# Solution key: a proton on a broken bridging-oxygen row

## Problem

A proton hops along a bridging-oxygen row of rutile TiO$_2$(110). The model has these premises.

- The row runs along [001] and keeps the bulk repeat $c$ as its site spacing $a$. The compiled value at 295 K is $a=$ 2.95889 Å (Burdett 1987), treated as free of error.
- Each site is available with probability $p$, independently of the others, where $0<p<1$. Blocked sites stay blocked, and the row is infinitely long.
- One proton hops in continuous time, at rate $k$ to each available nearest neighbour. It neither enters a blocked site nor jumps over it, and it stays in its row.
- The starting site is drawn with equal weight from the available sites.

Let $M(t)$ be the mean square displacement averaged over starts and hopping histories. The following data were made for this exercise and rounded; the standard errors include the rounding and are independent.

| Quantity | Value | Standard error |
|---|---|---|
| Plateau $S=M(\infty)$ | 141 Å$^2$ | 6 Å$^2$ |
| Initial slope $V=\dot M(0)$ | 32.8 Å$^2$/s | 1.2 Å$^2$/s |

Find $p$ and $k$ with their standard errors, and the correlation of these errors.

## Solution

### 1. Plateau of one run (4 marks)

Blocked sites confine the proton to a run of $n$ consecutive available sites. The rate matrix of the run is symmetric and connects all its sites. Its zero eigenvalue is therefore simple, with a uniform eigenvector, and its other eigenvalues are negative. At long times each site of the run is occupied with probability $1/n$, whatever the start.

Start $i$ and end $j$ are then independent and uniform on $1,\dots,n$, so the displacement has twice the variance of a single position:

$$M_n(\infty)=\frac{a^2}{n^2}\sum_{i,j=1}^{n}(i-j)^2=2a^2\,\frac{n^2-1}{12}=\frac{a^2(n^2-1)}{6}.$$

### 2. Average over runs (4 marks)

Given an available start, a run of length $n$ needs $n-1$ further available sites and two blocked ends. The start can occupy any of $n$ positions in it, which gives the weight

$$w_n=n\,p^{\,n-1}(1-p)^2 .$$

Since $M_n(t)\le a^2(n-1)^2$ and $\sum_n w_n(n-1)^2$ converges, the long-time limit may be taken inside the sum. Differentiating $\sum_{n\ge0}p^{n+1}=p/(1-p)$ three times gives $\sum_n (n+1)n(n-1)p^{n-2}=6/(1-p)^4$. Hence

$$S=\frac{a^2(1-p)^2}{6}\,p\,\frac{6}{(1-p)^4}=\frac{a^2p}{(1-p)^2}.$$

### 3. Initial slope (2 marks)

At $t=0$ each available neighbour contributes $ka^2$ to $\dot M$. The mean number of available neighbours is $2p$, so

$$V=2kpa^2 .$$

### 4. Inversion (4 marks)

With $s=S/a^2$, the plateau gives $sp^2-(2s+1)p+s=0$. The product of the two roots is 1, so the root below 1 is

$$p=\frac{2s+1-\sqrt{4s+1}}{2s},\qquad k=\frac{V}{2pa^2}.$$

The data give $s=$ 16.1, and from it $p=$ 0.7799 and $k=$ 2.40 s$^{-1}$.

### 5. Errors (6 marks)

Logarithmic differentiation of the plateau gives

$$\frac{\delta S}{S}=\left(\frac1p+\frac{2}{1-p}\right)\delta p=\frac{1+p}{1-p}\,\frac{\delta p}{p}.$$

Define $r=(1-p)/(1+p)=1/\sqrt{4s+1}$. To first order,

$$\frac{\delta p}{p}=r\,\frac{\delta S}{S},\qquad \frac{\delta k}{k}=\frac{\delta V}{V}-r\,\frac{\delta S}{S}.$$

The factor $1/r$ is the mean run length seen from an available start, $\sum_n n\,w_n=(1+p)/(1-p)$. Here it is 8.09, and the relative error of the plateau is divided by this number on its way to $p$.

The available fraction $p$ rises steeply at small plateaus $S$ and flattens towards larger ones, as the full inversion is plotted here with $a$ fixed at 2.95889 Å. The vertical lines mark the measured plateau minus and plus its standard error, 135 and 147 Å$^2$. Between them $p$ rises by only 0.0082.

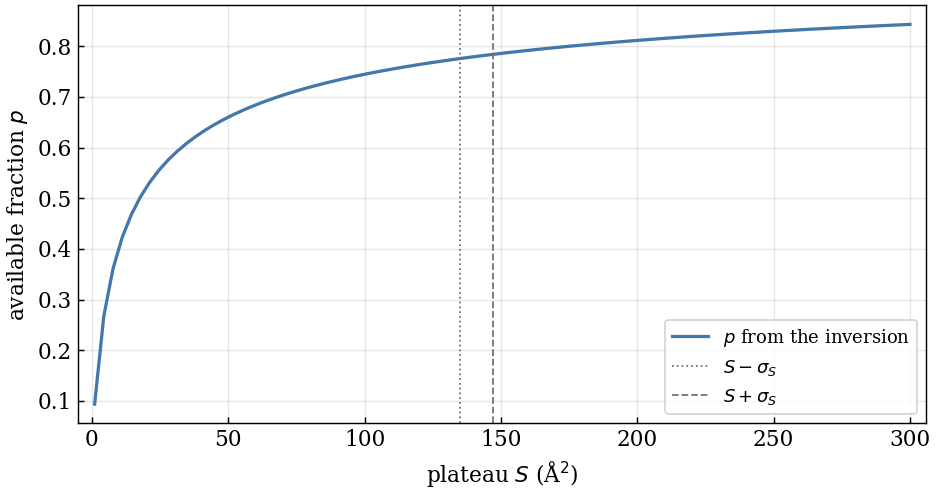

With $\varepsilon_S=\sigma_S/S$ and $\varepsilon_V=\sigma_V/V$, independence of the data gives

$$\frac{\sigma_p}{p}=r\varepsilon_S,\qquad \frac{\sigma_k}{k}=\sqrt{\varepsilon_V^2+r^2\varepsilon_S^2},\qquad \rho_{pk}=-\frac{r\varepsilon_S}{\sqrt{\varepsilon_V^2+r^2\varepsilon_S^2}} .$$

The correlation is negative because a plateau read too high raises $p$ and, at fixed $V$, lowers $k$. In the error of $k$, the slope contributes 3.7 % and the plateau 0.53 %, added in quadrature.

As a check on the linear step, inserting $S-\sigma_S$ and $S+\sigma_S$ into the full inversion gives $p=$ 0.7757 and $p=$ 0.7839. Half their difference is 0.0041, against $\sigma_p=$ 0.0041.

### Answer

| Parameter | Value | Standard error |
|---|---|---|
| Available fraction $p$ | 0.7799 | 0.0041 |
| Blocked fraction $1-p$ | 0.2201 | 0.0041 |
| Hopping rate $k$ | 2.40 s$^{-1}$ | 0.09 s$^{-1}$ |

The correlation coefficient of the errors in $p$ and $k$ is -0.14.